# The Lennard-Jones coefficient $C_3$ of an atom before a perfect conductor

## 1. Premises and conventions

Atomic units are used: $\hbar=e=m_e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, energies and frequencies in hartrees $E_\mathrm{h}$, and $C_3$ in $E_\mathrm{h}a_0^3$. The wall fills the half-space below the $xy$ plane. The surface normal is the quantisation axis. The interaction energy $V$ is zero at infinite distance.

1. **Atom.** The nucleus is fixed at $(0,0,z)$ with $z>0$. The particles, nucleus included, have charges $q_i$ and displacements $\mathbf r_i$ from the nucleus. The atom is neutral, $\sum_i q_i=0$. Its total dipole operator is $\mathbf D=\sum_i q_i\mathbf r_i$.
2. **Wall.** The wall is a flat, grounded perfect conductor. Its surface charge follows the particles without delay and keeps the surface at zero potential.
3. **No retardation.** The fields are electrostatic: the limit $z\ll c/|\omega_n|$ is taken, where $c$ is the speed of light and $\omega_n$ are the dipole transition frequencies of the atom.
4. **Small atom.** The electrons do not overlap the wall, and the interaction is expanded in $r_i/z$.
5. **Isolated level.** The state $|a\rangle=|JM\rangle$ belongs to a level of definite parity and angular momentum $J$, with no degeneracy other than that in $M$. The interaction is small compared with the distance to other levels. Nuclear spin and external fields are left out.

Brackets $\langle\dots\rangle$ denote the average in $|a\rangle$.

## 2. The image energy

Place a charge $q$ at $\mathbf X'=(X',Y',Z')$ above the plane, and let $\bar{\mathbf X}'=(X',Y',-Z')$ be its mirror point. Consider

$$\phi(\mathbf X)=\frac{q}{|\mathbf X-\mathbf X'|}-\frac{q}{|\mathbf X-\bar{\mathbf X}'|}.$$

Each point of the plane is equally far from $\mathbf X'$ and $\bar{\mathbf X}'$, so $\phi$ vanishes there. It also vanishes at infinity. It obeys Poisson's equation above the plane, because the image lies below. By the uniqueness theorem it is the potential in the upper half-space.

The first term gives the Coulomb interactions already contained in the Hamiltonian of the free atom. The second is the potential of the induced surface charge. By superposition, the induced potential at particle $i$ is $\phi_i=-\sum_j q_j\,G(\mathbf r_i,\mathbf r_j)$, with

$$G(\mathbf r,\mathbf r')=\left[(r_x-r_x')^2+(r_y-r_y')^2+(2z+r_z+r_z')^2\right]^{-1/2}.\tag{1}$$

To find the energy, raise all charges together as $tq_i$, with $t$ going from 0 to 1. At each stage the induced potential is $t\phi_i$ and the charge added is $q_i\,dt$. The work done against the induced potential is

$$W=\sum_i q_i\phi_i\int_0^1 t\,dt=-\frac12\sum_{i,j}q_iq_j\,G(\mathbf r_i,\mathbf r_j).\tag{2}$$

The terms $i=j$ are included, since each charge interacts with its own image. For a single unit charge, (2) gives $-1/(4z)$, whose negative derivative is the image force $-1/(2z)^2$. This confirms the factor $1/2$.

## 3. The dipole limit

Put $u=r_z+r_z'$ and $\rho^2=(r_x-r_x')^2+(r_y-r_y')^2$. By premise 4, expand (1) to second order in the displacements:

$$G=\frac{1}{2z}-\frac{u}{4z^2}+\frac{2u^2-\rho^2}{16z^3}+O\!\left(\frac{r^3}{z^4}\right).$$

A term independent of $\mathbf r'$ is multiplied in (2) by $\sum_j q_j=0$, and a term independent of $\mathbf r$ by $\sum_i q_i=0$. This removes the constant, the linear terms and the squares of single components. The mixed products remain: $2u^2$ contributes $4r_zr_z'$, and $-\rho^2$ contributes $2r_xr_x'+2r_yr_y'$. Thus

$$G\;\to\;\frac{\mathbf r\cdot\mathsf T\,\mathbf r'}{8z^3},\qquad \mathsf T=\mathrm{diag}(1,1,2).\tag{3}$$

The sums over $i$ and $j$ now factorise, and each gives one component of $\mathbf D$:

$$W=-\frac{\mathbf D\cdot\mathsf T\,\mathbf D}{16z^3}=-\frac{D_x^2+D_y^2+2D_z^2}{16z^3}.\tag{4}$$

By premise 2, $W$ depends on the instantaneous positions of the particles. It therefore enters the atomic Hamiltonian as a potential energy.

## 4. The first-order average

The operator (4) is invariant under rotations about the normal. It commutes with $J_z$ and is diagonal in $M$ within a level. First-order degenerate perturbation theory then reduces to an average:

$$V(z)=\langle W\rangle=-\frac{C_3}{z^3},\qquad C_3=\frac{\langle D^2\rangle+\langle D_z^2\rangle}{16}.\tag{5}$$

Parity makes $\langle\mathbf D\rangle$ vanish, so $C_3$ measures the fluctuation of the dipole. It is positive, and the force $-dV/dz=-3C_3/z^4$ points to the wall.

The terms of $G$ of order $z^{-4}$ are cubic in the displacements. They are odd under inversion through the nucleus and average to zero. The next term of the first-order average is thus of order $z^{-5}$. The second order in $W$ starts at $z^{-6}$.

Separate the scalar part by writing $D_z^2=(D^2+Q)/3$, where $Q=3D_z^2-D^2$ is a tensor component of rank 2:

$$C_3=\frac{\langle D^2\rangle}{12}+\frac{\langle Q\rangle}{48}.$$

By the Wigner–Eckart theorem, $\langle D^2\rangle$ is independent of $M$ and $\langle Q\rangle$ is proportional to $3M^2-J(J+1)$. This factor vanishes for $J=0$ and $J=1/2$, and its sum over $M$ vanishes for any $J$. For these two values of $J$, and for the sublevel mean of any level,

$$\boxed{\,\bar C_3=\frac{\langle D^2\rangle}{12}\,}\tag{6}$$

Here $D^2=\sum_i r_i^2+\sum_{i\ne j}\mathbf r_i\cdot\mathbf r_j$, with sums over the electrons. The cross terms come from the interaction of each electron with the images of the others.

**Hydrogen.** The nonrelativistic ground state has the density $e^{-2r}/\pi$, and $\mathbf D=-\mathbf r$. Hence

$$\langle D^2\rangle=4\int_0^\infty r^4e^{-2r}\,dr=3,\qquad C_3=\frac14 .$$

## 5. The polarizability form

Let $|n\rangle$ be the eigenstates of the free atom, continuum included, and let $\omega_n=E_n-E_a$. Define the weighted strengths

$$S_n=|\langle n|D_x|a\rangle|^2+|\langle n|D_y|a\rangle|^2+2\,|\langle n|D_z|a\rangle|^2\ge0 .$$

By parity $S_n=0$ within the level of $|a\rangle$, so each contributing state has $\omega_n\neq0$. Inserting the complete set between the two dipole factors in (5) gives

$$C_3=\frac1{16}\sum_n S_n.\tag{7}$$

The Kramers–Heisenberg formula for the linear polarizability, taken at the imaginary frequency $i\xi$, reads

$$\alpha_{\mu\mu}(i\xi)=\sum_n\frac{2\omega_n\,|\langle n|D_\mu|a\rangle|^2}{\omega_n^2+\xi^2},\qquad \mu=x,y,z.$$

Combine the components with the weights of $\mathsf T$:

$$\alpha(i\xi)\equiv\frac{\alpha_{xx}+\alpha_{yy}+2\alpha_{zz}}{4}=\frac12\sum_n\frac{\omega_nS_n}{\omega_n^2+\xi^2}.\tag{8}$$

For an isotropic atom the three components are equal, and $\alpha$ is the scalar polarizability. Each term integrates to an arctangent:

$$\int_0^\infty\frac{\omega_n\,d\xi}{\omega_n^2+\xi^2}=\frac\pi2\,\mathrm{sgn}\,\omega_n .$$

The sum of the $S_n$ converges, so (8) may be integrated term by term:

$$\frac1{4\pi}\int_0^\infty\alpha(i\xi)\,d\xi=\frac1{16}\sum_nS_n\,\mathrm{sgn}\,\omega_n .$$

Downward transitions enter here with a minus sign, but in (7) with a plus sign. Adding them twice restores (7):

$$C_3=\frac1{4\pi}\int_0^\infty\alpha(i\xi)\,d\xi+\frac18\sum_{\omega_n<0}S_n.\tag{9}$$

For the ground level the last sum is empty. An isotropic ground-state atom therefore has

$$\boxed{\,C_3=\frac{\langle D^2\rangle}{12}=\frac1{4\pi}\int_0^\infty\alpha(i\xi)\,d\xi\,}\tag{10}$$

## 6. The upper bound for passive walls

In this section premise 2 is replaced by the following one.

**Passive wall.** The wall is homogeneous and isotropic, with a local, causal permittivity $\varepsilon(\omega)$ that tends to 1 at high frequency. It is passive: $\mathrm{Im}\,\varepsilon\ge0$ for $\omega>0$. Its linear polarization is represented by harmonic modes $\lambda$ of frequencies $\Omega_\lambda>0$, all in their ground state. Sums over modes stand for integrals where the spectrum is continuous. The coupling to the atom is weak compared with the energy denominators $|\omega_n+\Omega_\lambda|$.

**Image factor.** Give a charge $q$ the image $-\beta q$. Write the potential inside the wall as that of a charge $\tau q$ at the original position. Continuity of the potential requires $1-\beta=\tau$, and continuity of the normal displacement field requires $1+\beta=\varepsilon\tau$. Hence

$$\beta(\omega)=\frac{\varepsilon(\omega)-1}{\varepsilon(\omega)+1}.$$

The Kramers–Kronig relation gives

$$\varepsilon(0)=1+\frac2\pi\int_0^\infty\frac{\mathrm{Im}\,\varepsilon(\omega)}{\omega}\,d\omega\ge1,$$

with $\varepsilon(0)=\infty$ allowed for a conductor. Therefore $0\le\beta(0)\le1$.

Let a classical dipole $\mathbf d$ at the nucleus oscillate at frequency $\omega$. By (3), the part of its induced potential linear in $\mathbf r$ is $-\beta\,\mathbf r\cdot\mathsf T\mathbf d/(8z^3)$. The induced field at the nucleus is

$$\mathbf E=\frac{\beta(\omega)}{8z^3}\,\mathsf T\,\mathbf d.\tag{11}$$

**Mode strengths.** The field operator of the wall at the nucleus is $\hat{\mathbf E}=\sum_\lambda\mathbf e_\lambda(b_\lambda+b_\lambda^\dagger)$, with real vectors $\mathbf e_\lambda$ and ladder operators $b_\lambda$. By premise 4 the coupling is $-\mathbf D\cdot\hat{\mathbf E}$. Driven by the classical dipole, each mode responds as a forced oscillator, so that

$$\mathbf E=\sum_\lambda\frac{2\Omega_\lambda\,\mathbf e_\lambda(\mathbf e_\lambda\cdot\mathbf d)}{\Omega_\lambda^2-\omega^2}.$$

This must equal (11) for all $\omega$ and $\mathbf d$. Collect the modes into groups $k$ of equal frequency $\Omega_k$ and match the poles:

$$\sum_{\lambda\in k}\mathbf e_\lambda\mathbf e_\lambda^{\mathrm T}=\frac{f_k\Omega_k}{16z^3}\,\mathsf T,\qquad \beta(\omega)=\sum_k\frac{f_k\Omega_k^2}{\Omega_k^2-\omega^2}.\tag{12}$$

The weights $f_k$ are independent of $z$, because $\beta$ is. The diagonal elements of the first sum are sums of squares, so $f_k\ge0$. Setting $\omega=0$ gives $\sum_kf_k=\beta(0)\le1$.

**Energy shift.** The coupling has zero average in the ground state of the modes. In second order, the intermediate states have the atom in $|n\rangle$ and one quantum in mode $\lambda$:

$$V=-\sum_{n,\lambda}\frac{|\langle n|\mathbf D\cdot\mathbf e_\lambda|a\rangle|^2}{\omega_n+\Omega_\lambda}.$$

By (12), the numerators of group $k$ add up to $f_k\Omega_kS_n/(16z^3)$. Hence $V=-C_3^{\mathrm w}/z^3$, with

$$C_3^{\mathrm w}=\frac1{16}\sum_nS_n\sum_kf_k\,\frac{\Omega_k}{\Omega_k+\omega_n}.\tag{13}$$

For $\beta(0)=1$ and $\Omega_k/|\omega_n|\to\infty$, equation (13) reduces to (7). The perfect conductor of premise 2 is thus the limit of complete static screening by modes much faster than the atom.

**Ground level.** All contributing $\omega_n$ are positive. Partial fractions give

$$\frac2\pi\int_0^\infty\frac{\omega_n}{\omega_n^2+\xi^2}\,\frac{\Omega_k^2}{\Omega_k^2+\xi^2}\,d\xi=\frac{\Omega_k}{\Omega_k+\omega_n}.$$

With (8) and (12), this turns (13) into an integral over $\alpha\beta$. Moreover, each ratio $\Omega_k/(\Omega_k+\omega_n)$ lies between 0 and 1, so the sum over $k$ in (13) is at most $\beta(0)$. Therefore

$$\boxed{\,C_3^{\mathrm w}=\frac1{4\pi}\int_0^\infty\alpha(i\xi)\,\beta(i\xi)\,d\xi\;\le\;\beta(0)\,C_3\;\le\;C_3\,}\tag{14}$$

No passive wall of the kind defined attracts a ground-state atom more strongly than the perfect conductor. For ground-state hydrogen, $C_3^{\mathrm w}\le1/4$.

**Excited levels.** A downward transition enters (13) with the ratio $\Omega_k/(\Omega_k-|\omega_n|)$. This exceeds 1 for $\Omega_k>|\omega_n|$ and is negative for $\Omega_k<|\omega_n|$. The bound (14) therefore needs the ground-level premise, whereas (5), (7) and (9) hold for excited levels as well.

## 7. Sublevels of a p electron

Return to the perfect conductor. Take one electron with orbital angular momentum $l=1$ outside a rigid, spherical core of unit net charge. The core has no dipole, so $\mathbf D=-\mathbf r$. Spin–orbit coupling puts $J=3/2$ at an energy $\Delta$ above $J=1/2$. Both levels are given the same radial function. Then

$$\langle D^2\rangle=\langle r^2\rangle,\qquad\langle D_z^2\rangle=\langle r^2\rangle\langle\cos^2\theta\rangle,$$

where $\theta$ is the angle to the normal.

With $\zeta=\cos\theta$, the normalised angular densities are $\tfrac32\zeta^2$ for the orbital projection $m=0$ and $\tfrac34(1-\zeta^2)$ for $m=\pm1$. The averages of $\cos^2\theta$ are

$$\frac32\int_{-1}^1\zeta^4\,d\zeta=\frac35\quad(m=0),\qquad\frac34\int_{-1}^1\zeta^2(1-\zeta^2)\,d\zeta=\frac15\quad(m=\pm1).$$

In terms of the states $|m,\text{spin}\rangle$, with Condon–Shortley phases,

$$|\tfrac32,\tfrac32\rangle=|1,\uparrow\rangle,$$

$$|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|0,\uparrow\rangle+\sqrt{\tfrac13}\,|1,\downarrow\rangle,$$

$$|\tfrac12,\tfrac12\rangle=-\sqrt{\tfrac13}\,|0,\uparrow\rangle+\sqrt{\tfrac23}\,|1,\downarrow\rangle.$$

Time reversal leaves $W$ unchanged, so $M$ and $-M$ have equal shifts. The two spin states are orthogonal, so the average of $\cos^2\theta$ has no cross terms. If $p_0$ is the weight of $m=0$ in the state, then $\langle\cos^2\theta\rangle=(1+2p_0)/5$, and (5) becomes

$$C_3=\frac{3+p_0}{40}\,\langle r^2\rangle=\frac{3(3+p_0)}{10}\,\bar C_3,\qquad\bar C_3=\frac{\langle r^2\rangle}{12}.\tag{15}$$

| $J$ | $\lvert M\rvert$ | $p_0$ | $\langle\cos^2\theta\rangle$ | $C_3/\bar C_3$ |
|---|---|---|---|---|
| 1/2 | 1/2 | 1/3 | 1/3 | 1 |
| 3/2 | 1/2 | 2/3 | 7/15 | 11/10 |
| 3/2 | 3/2 | 0 | 1/5 | 9/10 |

The mean over $J=3/2$ is $\bar C_3$, as (6) requires. With $w=\bar C_3/z^3$, this level splits into two doublets separated by $w/5$. The doublet $|M|=1/2$, which has the larger $\langle D_z^2\rangle$, lies lower.

**Condition on the fine structure.** The two states with $M=1/2$ are coupled by the matrix element $\tfrac{\sqrt2}{3}\left(\tfrac15-\tfrac35\right)=-\tfrac{2\sqrt2}{15}$ of $\cos^2\theta$. In the order $J=3/2,\,1/2$, and measured from the free $J=1/2$ level, their Hamiltonian is

$$H=\begin{pmatrix}\Delta-\tfrac{11}{10}w&\tfrac{\sqrt2}{10}w\\[2pt]\tfrac{\sqrt2}{10}w&-w\end{pmatrix}.$$

For $w\ll\Delta$ the off-diagonal element moves the upper state up and the lower state down by $w^2/(50\Delta)$. This inequality is premise 5 applied to the fine structure.

## 8. Numerical illustration: a model of Cs(6p)

Model Cs(6p) by the p electron of Section 7, with these assumed parameters:

- a mean square radius $\langle r^2\rangle$ of 60 $a_0^2$;
- a fine-structure interval $\Delta$ of 0.0025 $E_\mathrm{h}$;
- a single lower level, 6s, lying below $J=1/2$ by $\omega_d$ = 0.05 $E_\mathrm{h}$;
- a radial integral $\mathcal R=\int_0^\infty R_{6s}R_{6p}\,r^3\,dr$ of 5.5 $a_0$, where $R_{6s}$ and $R_{6p}$ are the normalised radial functions.

All results below belong to this model.

Place the nucleus at $z$ = 10 nm, or 189 $a_0$. The small parameter of premise 4 is $\sqrt{\langle r^2\rangle}/z$ = 0.041, and that of premise 5 is $w/\Delta$ = 3.0 × 10⁻⁴. For the downward transitions, that of premise 3 is at most $(\omega_d+\Delta)z/c$ = 0.072. Premise 3 is assumed for the upward transitions too.

Equation (9) needs the total downward strength $S_d$. From $m=0$, the squared element of $D_z$ to the s orbital is $\mathcal R^2/3$. From $m=\pm1$, those of $D_x$ and $D_y$ are $\mathcal R^2/6$ each. The other elements vanish. Summing over the final spin,

$$S_d=\frac{2\mathcal R^2}{3}\,p_0+\frac{\mathcal R^2}{3}\,(1-p_0)=\frac{\mathcal R^2}{3}(1+p_0).$$

The table gives $C_3$ from (15) and the shift as a frequency $V/h$, with $h$ Planck's constant. The last column is the polarizability integral, equal to $C_3-S_d/8$ by (9). Columns without a unit are in atomic units.

| $J$ | $\lvert M\rvert$ | $\langle D_z^2\rangle$ | $C_3$ | $V/h$ (GHz) | $S_d/8$ | $\frac1{4\pi}\int_0^\infty\alpha\,d\xi$ |
|---|---|---|---|---|---|---|
| 1/2 | 1/2 | 20 | 5 | −4.88 | 1.68 | 3.32 |
| 3/2 | 1/2 | 28 | 5.50 | −5.36 | 2.10 | 3.40 |
| 3/2 | 3/2 | 12 | 4.50 | −4.39 | 1.26 | 3.24 |

The $J=3/2$ level splits by 0.975 GHz. The mixing of the two fine-structure levels changes the $|M|=1/2$ shifts by 29 kHz. For $J=1/2$ the polarizability integral supplies 66% of $C_3$, and the downward term of (9) supplies the rest.

For the same $J=1/2$ state, replace the conductor by a lossless metal with $\varepsilon=1-2\Omega^2/\omega^2$. Then $\beta=\Omega^2/(\Omega^2-\omega^2)$, which is (12) with a single frequency and $f=1$. Assume $\Omega$ = 0.055 $E_\mathrm{h}$. The upward terms of (13) are positive, so

$$C_3^{\mathrm w}>\frac{S_d}{16}\,\frac{\Omega}{\Omega-\omega_d}.$$

The right side is 9.24 $E_\mathrm{h}a_0^3$. Its energy shift is a fraction 2.7 × 10⁻⁴ of the detuning $\Omega-\omega_d$, so this term meets the weak-coupling premise. The excited model atom is attracted to this passive wall at least 1.8 times as strongly as to the perfect conductor.

The downward term alone exceeds the full $C_3$ of the perfect conductor when $\Omega$ lies above $\omega_d$ but below 0.060 $E_\mathrm{h}$. The plot shows this lower bound on $C_3^{\mathrm w}$ against $\Omega$ for the $J=1/2$ state, with $\omega_d$ = 0.05 $E_\mathrm{h}$ and $S_d$ held fixed. For faster modes it falls towards $S_d/16$ = 0.84 $E_\mathrm{h}a_0^3$, the share of the downward transition in (7).

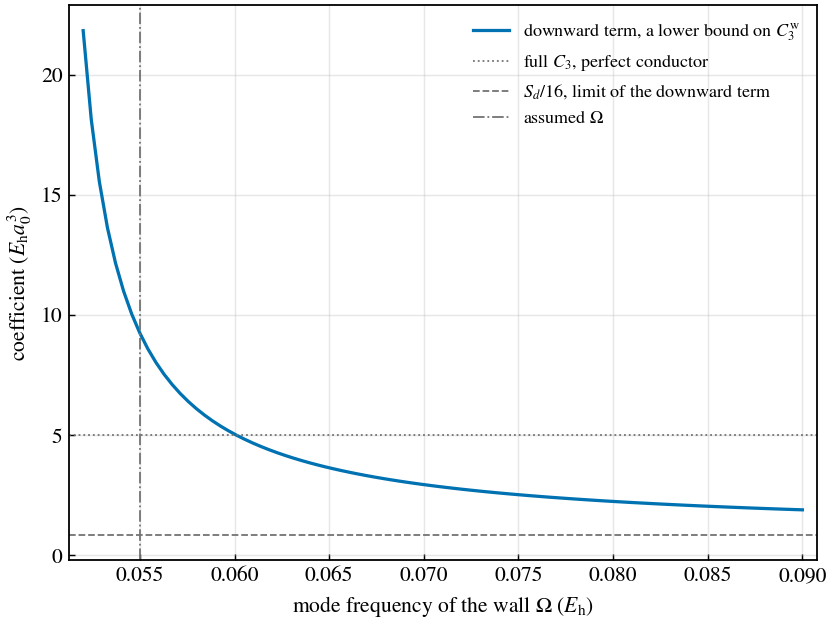

